## Appendix: Interaction parameters of a segmented polyurethane from scattering above its microphase-separation threshold

### Data and question

A model segmented polyurethane for polishing pads has soft blocks of 2000 g/mol alternating with hard blocks of 2000 g/mol. It is compared below with a polymer whose blocks are both half as long. Both blocks have an assumed density of 1.1 g/cm³, so the hard and soft volume fractions are equal. The reference volume $v_0$, which defines one segment, is 100 cm³/mol.

The following peak heights of the structure factor in the disordered melt were made for this exercise and rounded as data are.

| Temperature (K) | Peak height $S_i$ |
|---|---|
| 460 | 22.7 |
| 480 | 11.5 |
| 520 | 5.9 |

The peak lies at $q^*$ = 1.27 nm⁻¹ at all three temperatures, with standard error 0.02 nm⁻¹. Each $S_i$ has an independent relative standard error $r$ = 0.03. The absolute intensity scale, common to all three, has a relative standard error $r_c$ = 0.04, and the repeat length $N$ has $r_N$ = 0.02. These errors, also made for the exercise, are independent of one another.

The unknowns are the segment length $b$ and the constants $A$ and $C$ in

$$\chi(T)=A+C\,\frac{T_0}{T},$$

where $T_0$ = 500 K is a chosen reference temperature. They then fix the temperature $T_s$ at which the homogeneous melt becomes unstable.

### Structure factor of the long multiblock

Let $\phi$ be the local hard-segment volume fraction, $\delta\phi_{\mathbf q}=\int\delta\phi\,e^{-i\mathbf q\cdot\mathbf r}d^3r$, and $S(q)=\langle|\delta\phi_{\mathbf q}|^2\rangle/(Vv_0)$, with $v_0$ here taken per segment. The interaction energy per segment is $k_BT\chi\phi(1-\phi)$. The model is an incompressible melt of infinitely long Gaussian chains with uniform blocks, equal segment lengths and the random-phase approximation.

Let $S_{AA}=S_{BB}$ and $S_{AB}$ be the ideal-chain correlations per segment. A weak potential $h$, in units of $k_BT$ per segment, acts on the hard segments A. With $\delta\phi_A=-\delta\phi_B=\psi$ and a common pressure field $w$, the effective potentials are

$$U_A=h-\chi\psi+w,\qquad U_B=\chi\psi+w.$$

Linear response gives $\delta\phi_A=-(S_{AA}U_A+S_{AB}U_B)$ and the same relation with A and B exchanged. Subtracting the two removes $w$:

$$2\psi=-D\,(h-2\chi\psi),\qquad D=S_{AA}-S_{AB}.$$

Since $\psi=-Sh$,

$$\frac1{S(q)}=\frac2{D(q)}-2\chi .$$

To find $D$, assign $+1$ to hard and $-1$ to soft segments. The product of two such values a distance $s$ apart along the chain, averaged over position, is the triangular wave $c(s)$ of period $N$, with $c(s)=1-4s/N$ for $0\le s\le N/2$. Here $N$ is the number of segments in one complete hard–soft repeat. The Gaussian factor is $e^{-ks}$ with $k=q^2b^2/6$. Hence

$$D=\int_0^\infty c(s)e^{-ks}ds=\frac1k-\frac{4}{Nk^2}\tanh\frac{kN}{4}.$$

With $u=kN/4$ this becomes

$$\frac{N}{D}=f(u)=\frac{4u^2}{u-\tanh u}.$$

### The threshold

The homogeneous state is stable against small composition waves while $1/S>0$ at every $q$. The threshold is therefore $\chi_sN=\min f$. The derivative $f'$ has the sign of

$$g(u)=2(u-\tanh u)-u\tanh^2u,$$

$$g'(u)=\frac{\tanh u}{\cosh^2u}\left(\tfrac12\sinh2u-2u\right).$$

From $g(0)=0$, $g$ first falls and then rises without bound, so it has one positive root, the minimum of $f$. This root is $u^*$ = 1.606, and

$$\chi_sN=f(u^*).$$

The threshold is $\chi_sN$ = 15.10. Counted with the length $N/2$ of one block, it is 7.55.

For a single symmetric diblock of the same total length $N$, the finite-chain correlations give, with $x=kN$,

$$\frac{D}{N}=\frac{x+4e^{-x/2}-e^{-x}-3}{x^2}.$$

Minimising $N/D$ gives 10.5. At equal repeat length the long multiblock thus requires a larger $\chi$ than the diblock.

### Inference of the parameters

The repeat length follows from the two block masses:

$$N=\frac{M_{soft}+M_{hard}}{\rho v_0}.$$

This gives $N$ = 36.4 and $\chi_s$ = 0.415. The interaction term does not depend on $q$, so the peak stays at $u^*$ and

$$b=\frac1{q^*}\sqrt{\frac{24u^*}{N}}.$$

The segment length is $b$ = 0.811 nm.

At the peak, $1/S=2(\chi_s-\chi)$. Define $y_i=1/(2S_i)$, $\tau_i=T_0/T_i$ and $a=\chi_s-A$. The data then obey a straight line,

$$y_i=a-C\tau_i.$$

To first order the standard error of $y_i$ is $ry_i$, so the weights are $w_i=1/(ry_i)^2$. Let $W=\sum w_i$, let bars denote weighted means, and let $Q_\tau=\sum w_i(\tau_i-\bar\tau)^2$. Least squares gives

$$C=-\frac{\sum w_i(\tau_i-\bar\tau)(y_i-\bar y)}{Q_\tau},\qquad a=\bar y+C\bar\tau .$$

The results are $C$ = 0.493, $a$ = 0.558 and $A=\chi_s-a$ = −0.143. The weighted sum of squared residuals is 0.53. It is below 1, the number of degrees of freedom, so the line fits within the stated errors.

At the threshold $y=0$, hence

$$T_s=T_0\frac Ca .$$

The inferred temperature is $T_s$ = 441.9 K. It lies below the lowest measured temperature, as data from a disordered melt require for $C>0$. This step extends the assumed form of $\chi(T)$ down to $T_s$.

The inverse temperature $\tau=T_0/T$ is varied in the figure, which shows the three data $y_i$ and the fitted line $y=a-C\tau$ with $a$ = 0.558 and $C$ = 0.493 held fixed. The line passes close to all three points and reaches zero at $\tau$ = 1.131, the threshold, a short way beyond the coldest measurement.

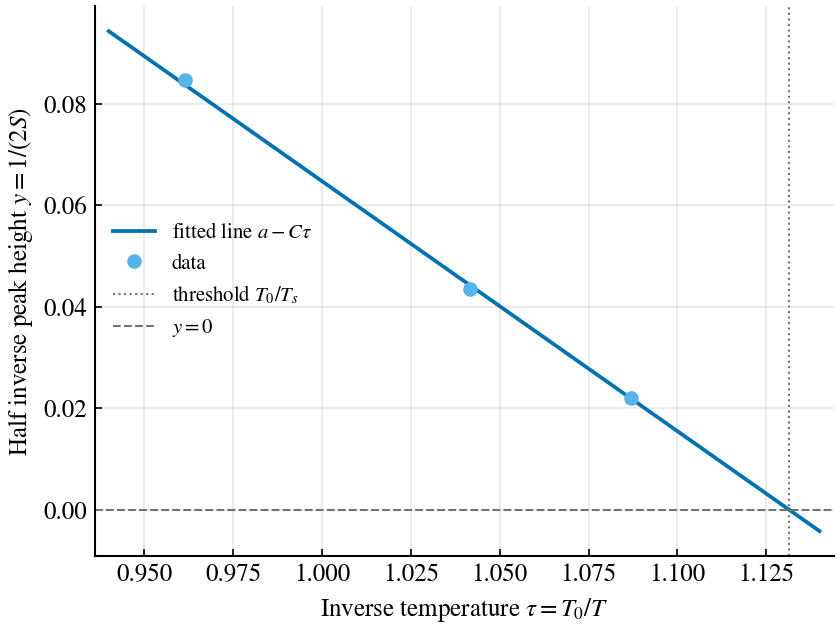

### How the errors carry through

The following variances are first order in the errors, with the weights held fixed. The independent errors of the $S_i$ give

$$V_C=\frac1{Q_\tau},\qquad V_a=\frac1W+\bar\tau^2V_C,$$

because the errors of $\bar y$ and $C$ are uncorrelated. A common factor $1+\epsilon$ in the intensities divides both $a$ and $C$ by $1+\epsilon$. An error in $N$ changes $\chi_s$ by $-\chi_s\,\delta N/N$ but leaves $a$ and $C$ unchanged. Therefore

$$\sigma_C^2=V_C+(r_cC)^2,$$

$$\sigma_A^2=V_a+(r_ca)^2+(r_N\chi_s)^2.$$

For the ratio $\theta=T_s/T_0=C/a$, the common factor cancels and $N$ does not enter. The remaining variation is

$$\delta\theta=\frac{(1-\theta\bar\tau)\,\delta C-\theta\,\delta\bar y}{a},$$

which yields

$$\sigma_{T_s}^2=\frac{T_0^2}{a^2}\left[(1-\theta\bar\tau)^2V_C+\frac{\theta^2}{W}\right].$$

For the segment length, $b\propto N^{-1/2}/q^*$ gives

$$\left(\frac{\sigma_b}{b}\right)^2=\left(\frac{\sigma_q}{q^*}\right)^2+\frac{r_N^2}{4}.$$

| Parameter | Value | Standard error |
|---|---|---|
| $b$ (nm) | 0.811 | 0.015 |
| $A$ | −0.143 | 0.031 |
| $C$ | 0.493 | 0.027 |
| $T_s$ (K) | 441.9 | 0.98 |

### Effect of lengthening both blocks

Now halve both block masses, with $A$, $C$, $b$, $\rho$ and $v_0$ unchanged. Then $N$ halves, $\chi_s$ doubles and $q^*$ grows by $\sqrt2$. The peak height becomes

$$S_{short}=\frac1{2[2\chi_s-\chi(T)]}.$$

At 460 K the fitted $\chi$ is 0.393, and the shorter-block polymer has $S_{short}$ = 1.14, against a fitted 22.8 for the longer blocks. Lengthening the hard and soft blocks equally thus brings the melt nearer its threshold at unchanged $\chi$, by halving the value of $\chi_s$.